\section{Donor uptake by silicon from a doped glass}

A glass that fixes the activity of a donor in silicon fixes the concentration of neutral donors. The concentration of ionised donors depends in addition on the Fermi level, which the donors themselves displace. For a dilute solution, a neutral crystal and nondegenerate carriers the outcome is
\begin{equation}
C=\frac{S}{\sqrt{1+S/n_i}} .
\label{eq:result}
\end{equation}
Here $C$ is the concentration of ionised donors and $n_i$ the intrinsic carrier concentration. The quantity $S$, proportional to the activity, is the value that $C$ would take if the electron concentration were held at $n=n_i$. Under full ionisation $C$ is the whole uptake. We obtain Eq.~\eqref{eq:result} from a single lattice site with five states, compare it with the result for bands of arbitrary shape, and evaluate both for a model of phosphorus in silicon under phosphosilicate glass.

\subsection{The glass as a reservoir}

The silicon is in equilibrium with the glass at temperature $T$, and we consider its uniform, electrically neutral interior. Phosphorus is the sole impurity. It occupies substitutional sites and forms neither pairs nor precipitates. The band edges $E_c$ and $E_v$ and the donor level $E_d$ are taken to be independent of doping. We write $E_g=E_c-E_v$ for the gap, $E_b=E_c-E_d$ for the binding energy, $E_F$ for the Fermi level and $k$ for Boltzmann's constant.

Let $G_0$ be the free energy of replacing one silicon atom by a neutral phosphorus atom, spin entropy included. With the atomic chemical potentials $\mu_{\mathrm P}$ and $\mu_{\mathrm{Si}}$, the activity of the neutral donor is defined as
\begin{equation}
a=\exp\frac{\mu_{\mathrm P}-\mu_{\mathrm{Si}}-G_0}{kT}.
\label{eq:activity}
\end{equation}
The glass is assumed to set $a$ through equilibrium of the interface reaction
\begin{equation}
2\,\mathrm{P_2O_5}+5\,\mathrm{Si}\rightleftharpoons 4\,\mathrm{P}+5\,\mathrm{SiO_2},
\end{equation}
which requires $\mu_{\mathrm P}-\mu_{\mathrm{Si}}=\frac12\mu_{\mathrm{P_2O_5}}+\frac14\mu_{\mathrm{Si}}-\frac54\mu_{\mathrm{SiO_2}}$. In this relation we give silicon and silica unit activity and let $\mathrm{P_2O_5}$ obey Henry's law at its mole fraction $X$ in the glass. Then
\begin{equation}
a=A\,X^{1/2},
\label{eq:glass}
\end{equation}
where $A$ depends on temperature and is independent of $X$. The reaction transfers neutral atoms, so the electrostatic potential difference between glass and silicon does not enter $a$.

\subsection{A site with five states}

The model crystal consists of independent, identical sites of density $N$. Each site is in one of five mutually exclusive states: plain silicon, silicon carrying a conduction electron, silicon carrying a hole, a neutral donor, or an ionised donor. The plain state has statistical weight 1. Each band is collapsed to one level, at $E_c$ or $E_v$, with an internal weight $N_c/N$ or $N_v/N$; the densities $N_c$ and $N_v$ are parameters.

By Eq.~\eqref{eq:activity} the neutral donor has weight $a$. Ionising it moves an electron from $E_d$ to the reservoir at $E_F$ and removes the degeneracy $g$ of the bound electron. The weights of the electron, hole, neutral donor and ionised donor are therefore
\begin{equation}
\begin{aligned}
w_e&=\frac{N_c}{N}\,e^{(E_F-E_c)/kT}, & w_h&=\frac{N_v}{N}\,e^{(E_v-E_F)/kT},\\
w_0&=a, & w_+&=\frac{a}{g}\,e^{(E_d-E_F)/kT}.
\end{aligned}
\label{eq:weights}
\end{equation}
The electron and hole weights are equal when $E_F$ lies at the intrinsic level $E_i$, and their common value there defines $n_i/N$:
\begin{equation}
E_i=\frac{E_c+E_v}{2}+\frac{kT}{2}\ln\frac{N_v}{N_c},\qquad
n_i=\sqrt{N_cN_v}\;e^{-E_g/2kT}.
\label{eq:ni}
\end{equation}
We introduce the dimensionless quantities
\begin{equation}
x=e^{(E_F-E_i)/kT},\qquad \epsilon=\frac{n_i}{N},\qquad
\kappa=g\,\frac{n_i}{N_c}\,e^{E_b/kT},\qquad s=\frac{a}{\kappa}.
\label{eq:scaled}
\end{equation}
The weights become $w_e=\epsilon x$, $w_h=\epsilon/x$ and $w_+=s/x$, so $\kappa$ is the ratio of neutral to ionised donors at $E_F=E_i$. The partition function of the site is
\begin{equation}
\xi=1+a+\epsilon x+\frac{\epsilon+s}{x}.
\label{eq:xi}
\end{equation}

A state of weight $w$ has concentration $Nw/\xi$. It is convenient also to count each species per plain site and multiply by $N$. These reduced concentrations, marked by a hat, are $\xi$ times the true ones. For electrons, holes, ionised donors and neutral donors they are
\begin{equation}
\hat n=n_ix,\qquad \hat p=\frac{n_i}{x},\qquad
\hat C=\frac{S}{x},\qquad \hat C_0=\kappa S,
\label{eq:reduced}
\end{equation}
with
\begin{equation}
S=Ns=\frac{Na}{\kappa}.
\label{eq:S}
\end{equation}
Thus $S$ is proportional to the activity, and $\hat C=S$ when $\hat n=n_i$, as the definition of $S$ demands. Eliminating $x$ gives the two mass-action laws $\hat n\hat p=n_i^2$ and $\hat n\hat C=Sn_i$.

\subsection{Solution in closed form}

Neutrality of the crystal means that the mean charge of a site vanishes: $w_e=w_h+w_+$. The partition function cancels from this condition, which reads $\epsilon x=(\epsilon+s)/x$. With $\sigma=s/\epsilon=S/n_i$, its positive root and the corresponding partition function are
\begin{equation}
x=\sqrt{1+\sigma},\qquad \xi=1+a+2\sqrt{\epsilon(\epsilon+s)} .
\label{eq:root}
\end{equation}
The hole and the ionised donor have the same charge and hence the same dependence on $x$, which is why the condition reduces to a single square root. Substitution into Eq.~\eqref{eq:reduced} gives
\begin{equation}
\hat C=\frac{S}{\sqrt{1+S/n_i}},\qquad C=\frac{\hat C}{\xi}.
\label{eq:site}
\end{equation}
The reduced concentration obeys Eq.~\eqref{eq:result} at every activity, with no expansion having been made. The true concentration carries the further factor $1/\xi$, the fraction of sites that remain plain, which tends to 1 in the dilute limit $a,\epsilon,s\to0$.

The inequality $1-t/2\le(1+t)^{-1/2}\le1$ for $t\ge0$, applied with $t=\sigma$ and with $t=1/\sigma$, bounds the approach to the two limiting laws:
\begin{equation}
1-\frac{\sigma}{2}\le\frac{\hat C}{S}\le1,\qquad
1-\frac{1}{2\sigma}\le\frac{\hat C}{\sqrt{Sn_i}}\le1 .
\label{eq:limits}
\end{equation}
For $\sigma\ll1$ the thermally generated carriers hold $E_F$ at $E_i$, and the uptake is linear in the activity. For $\sigma\gg1$ the donors supply the electrons, $\hat n\simeq\hat C$, and the mass-action law becomes $\hat C^2\simeq Sn_i$. The local exponent is
\begin{equation}
m=\frac{d\ln\hat C}{d\ln a}=\frac{2+\sigma}{2(1+\sigma)}
=\frac12\left(1+\frac{\hat p}{\hat n}\right),
\label{eq:slope}
\end{equation}
and it falls monotonically from 1 to $1/2$. The two asymptotes cross at $\sigma=1$, that is, at the activity $a_*=\kappa n_i/N$, where $\hat C=n_i/\sqrt2$ and $m=3/4$. By Eq.~\eqref{eq:glass} the exponent with respect to the glass composition $X$ is $m/2$, which falls from $1/2$ to $1/4$.

Each of the three charged states is needed for this crossover. The ionised donor is the species being counted. Without the electron state no finite $x$ makes the site neutral. Without the hole state the condition becomes $\epsilon x=s/x$, so that $\hat C=\sqrt{Sn_i}$ at every activity and the linear range is lost. The neutral donor drops out of the neutrality condition. Deleting it, by letting $\kappa\to0$ at fixed $S$, leaves a fully ionised model of four states with the same $\hat C$.

\subsection{Total uptake and full ionisation}

When the fifth state is kept, the total phosphorus content is
\begin{equation}
\hat C_t=\hat C+\hat C_0=\hat C\,(1+\kappa x).
\label{eq:total}
\end{equation}
Full ionisation therefore means $\kappa x\ll1$. A square-root law for the total content needs this together with $\sigma\gg1$, and so holds in the window $1\ll\sigma\ll\kappa^{-2}$. Using $dx/d\ln a=(x^2-1)/2x$, we find the exponent of the total content and its derivative:
\begin{equation}
m_t=\frac{d\ln\hat C_t}{d\ln a}=1-\frac{x^2-1}{2x^2(1+\kappa x)},\qquad
\frac{dm_t}{dx}=\frac{\kappa(x^3-3x)-2}{2x^3(1+\kappa x)^2}.
\label{eq:mt}
\end{equation}
For $\kappa>0$ the exponent tends to 1 both as $x\to1$ and as $x\to\infty$, where the neutral donors dominate. Since $x^3-3x$ increases for $x>1$, there is a single minimum, at the root $x_m$ of $x^3-3x=2/\kappa$. The substitution $x=2\cosh\theta$ turns this equation into $\cosh3\theta=1/\kappa$. At the root $1+\kappa x_m=(x_m^2-1)/(x_m^2-3)$, and for $\kappa<1$ we obtain
\begin{equation}
x_m=2\cosh\left(\frac13\,\mathrm{arcosh}\,\frac1\kappa\right),\qquad
m_{t,\min}=\frac12+\frac{3}{2x_m^2}.
\label{eq:min}
\end{equation}
The smallest exponent of the total content lies above $1/2$ and approaches that value as $\kappa\to0$.

\subsection{Comparison with bands of arbitrary shape}

Now let the donors form an ideal dilute solution in a crystal whose bands have arbitrary densities of states $D_c(E)$ and $D_v(E)$, filled according to the Fermi function $f(E)$. The donor weights in Eq.~\eqref{eq:weights} are unchanged, and diluteness gives $C=Nw_+=S/x$. We define
\begin{equation}
N_c=\int D_c\,e^{-(E-E_c)/kT}\,dE,\qquad
N_v=\int D_v\,e^{-(E_v-E)/kT}\,dE,
\label{eq:NcNv}
\end{equation}
and keep Eqs.~\eqref{eq:ni}, \eqref{eq:scaled} and \eqref{eq:S} as the definitions of $E_i$, $n_i$, $x$ and $S$. The identity $f=(1-f)\,e^{(E_F-E)/kT}$ then gives
\begin{equation}
n=\gamma_n n_ix,\qquad p=\gamma_p\,\frac{n_i}{x}.
\end{equation}
Here $\gamma_n$ is the average of $1-f$ over the conduction band and $\gamma_p$ is the average of $f$ over the valence band, each weighted with the corresponding integrand of Eq.~\eqref{eq:NcNv}. Both lie between 0 and 1. Neutrality, $n=p+C$, yields $x^2=(\gamma_p+\sigma)/\gamma_n$, and hence
\begin{equation}
C=R\,\frac{S}{\sqrt{1+S/n_i}},\qquad
R=\sqrt{\frac{\gamma_n(1+\sigma)}{\gamma_p+\sigma}} .
\label{eq:general}
\end{equation}
This relation is implicit, because $\gamma_n$ and $\gamma_p$ depend on $x$. For nondegenerate carriers, with $E_F$ many $kT$ inside the gap from either edge, both averages tend to 1. Then $R\to1$, and Eq.~\eqref{eq:result} follows whatever the shape of the bands. Each band enters through a single number, $N_c$ or $N_v$, so one level per band suffices to reproduce the general statement.

The two descriptions differ in how occupation is restricted. On the site every species excludes every other, which multiplies all concentrations by the same factor $1/\xi$ and leaves $x$ unchanged. In the bands the Pauli principle acts on electrons and holes separately, which produces two factors and shifts $x$. To evaluate that shift we take parabolic bands, for which neutrality reads
\begin{equation}
N_c\,\mathcal F\!\left(\ln\frac{n_ix}{N_c}\right)
=N_v\,\mathcal F\!\left(\ln\frac{n_i}{N_vx}\right)+\frac{S}{x},\qquad
\mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{t^{1/2}\,dt}{1+e^{t-\eta}} .
\label{eq:fd}
\end{equation}
The left side increases with $x$ and the right side decreases, so the root is unique. It gives $R=\sqrt{1+\sigma}/x$.

\subsection{Numbers for a model of phosphorus in silicon}

We take $T=1200$~K. The compiled band gap of silicon is $1.12$~eV at $300$~K (Wing 2021). We lower it by an assumed $0.3$~eV to obtain the model gap at $T$, $E_g=0.82$~eV. The other assumed parameters are $N=5 \times 10^{22}\,\mathrm{cm^{-3}}$, $N_c=2 \times 10^{20}\,\mathrm{cm^{-3}}$, $N_v=10^{20}\,\mathrm{cm^{-3}}$, $E_b=0.05$~eV, $g=2$ and, for the glass, $A=0.001$. All the results below belong to this model.

Equations~\eqref{eq:ni} and \eqref{eq:scaled} give $n_i=2.68 \times 10^{18}\,\mathrm{cm^{-3}}$ and $\kappa=0.0435$. The crossover lies at $a_*=2.33 \times 10^{-6}$, which corresponds to a glass with $X=5.45 \times 10^{-6}$. Table~\ref{tab:uptake} follows the solution through the crossover.

The ionised concentration bends from the linear law to the square-root law around $\sigma=1$ and stays below both, as the plot of $\hat C/n_i$ against $\sigma$ shows. The total content $\hat C_t/n_i$, drawn for $\kappa=0.0435$ at $T=1200$~K, follows it closely at small $\sigma$ but pulls away as neutral donors accumulate, exceeding it by a factor of 1.44 at $\sigma=100$.

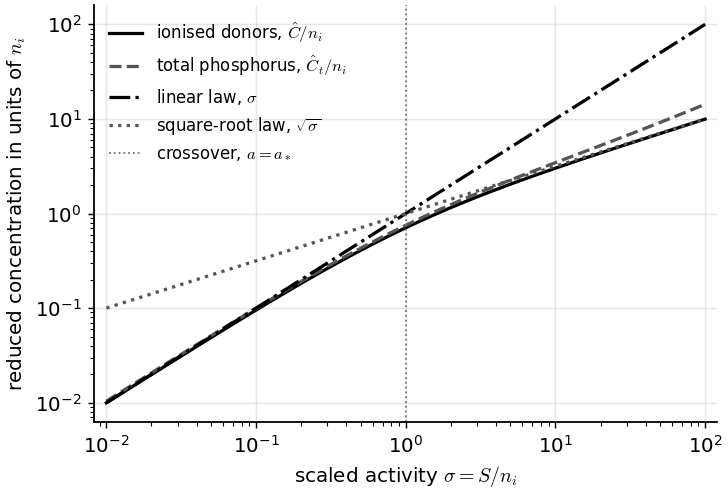

\begin{table}[ht]
\centering
\caption{Donor uptake in the model at $1200$~K. The columns $\hat C/n_i$ and $m$ follow from Eqs.~\eqref{eq:site} and \eqref{eq:slope}. Site exclusion is measured by $\xi-1$, Fermi statistics in parabolic bands by $R$, and the ratio of neutral to ionised donors by $\kappa x$. All columns except $R$ refer to the five-state site.}
\label{tab:uptake}
\begin{tabular}{cccccccc}
\hline
$\sigma$ & $X$ & $\hat C/n_i$ & $m$ & $\xi-1$ & $R$ & $\kappa x$ & $m_t$\\
\hline
$0.1$ & $5.5 \times 10^{-8}$ & $0.0953$ & $0.955$ & $1.1 \times 10^{-4}$ & $1.002$ & $0.0456$ & $0.957$\\
$1$ & $5.5 \times 10^{-6}$ & $0.707$ & $0.750$ & $1.5 \times 10^{-4}$ & $0.998$ & $0.0615$ & $0.764$\\
$10$ & $5.5 \times 10^{-4}$ & $3.02$ & $0.545$ & $3.8 \times 10^{-4}$ & $0.992$ & $0.144$ & $0.603$\\
$100$ & $0.055$ & $9.95$ & $0.505$ & $0.0013$ & $0.977$ & $0.437$ & $0.656$\\
\hline
\end{tabular}
\end{table}

A glass with $X=0.01$ sets $a=1.0 \times 10^{-4}$ and $S=1.15 \times 10^{20}\,\mathrm{cm^{-3}}$, so that $\sigma=42.8$. The Fermi level rises above $E_i$ by $kT\ln x=0.195$~eV. This lowers the ionised concentration from $S$ by the factor $x=6.62$, to $\hat C=1.74 \times 10^{19}\,\mathrm{cm^{-3}}$, while the neutral donors add $\hat C_0=5.0 \times 10^{18}\,\mathrm{cm^{-3}}$. Quadrupling $X$ doubles the activity and multiplies $\hat C$ by $1.42$, to be compared with 2 for the linear law and $\sqrt2$ for the square-root law.

Among the tabulated cases, both corrections to the ionised concentration are largest at $\sigma=100$. There site exclusion lowers $C$ below Eq.~\eqref{eq:result} by $0.13$ per cent, and Fermi statistics lowers it by $2.3$ per cent. In every row the neutral-to-ionised ratio $\kappa x$ exceeds both $\xi-1$ and $|R-1|$, so full ionisation is the most restrictive of these three premises when Eq.~\eqref{eq:result} is read as the total uptake. The exponent of the ionised donors has fallen to $0.505$ in the last row, whereas that of the total phosphorus content passes through its minimum, $m_{t,\min}=0.601$ by Eq.~\eqref{eq:min}, at $\sigma=x_m^2-1=13.9$.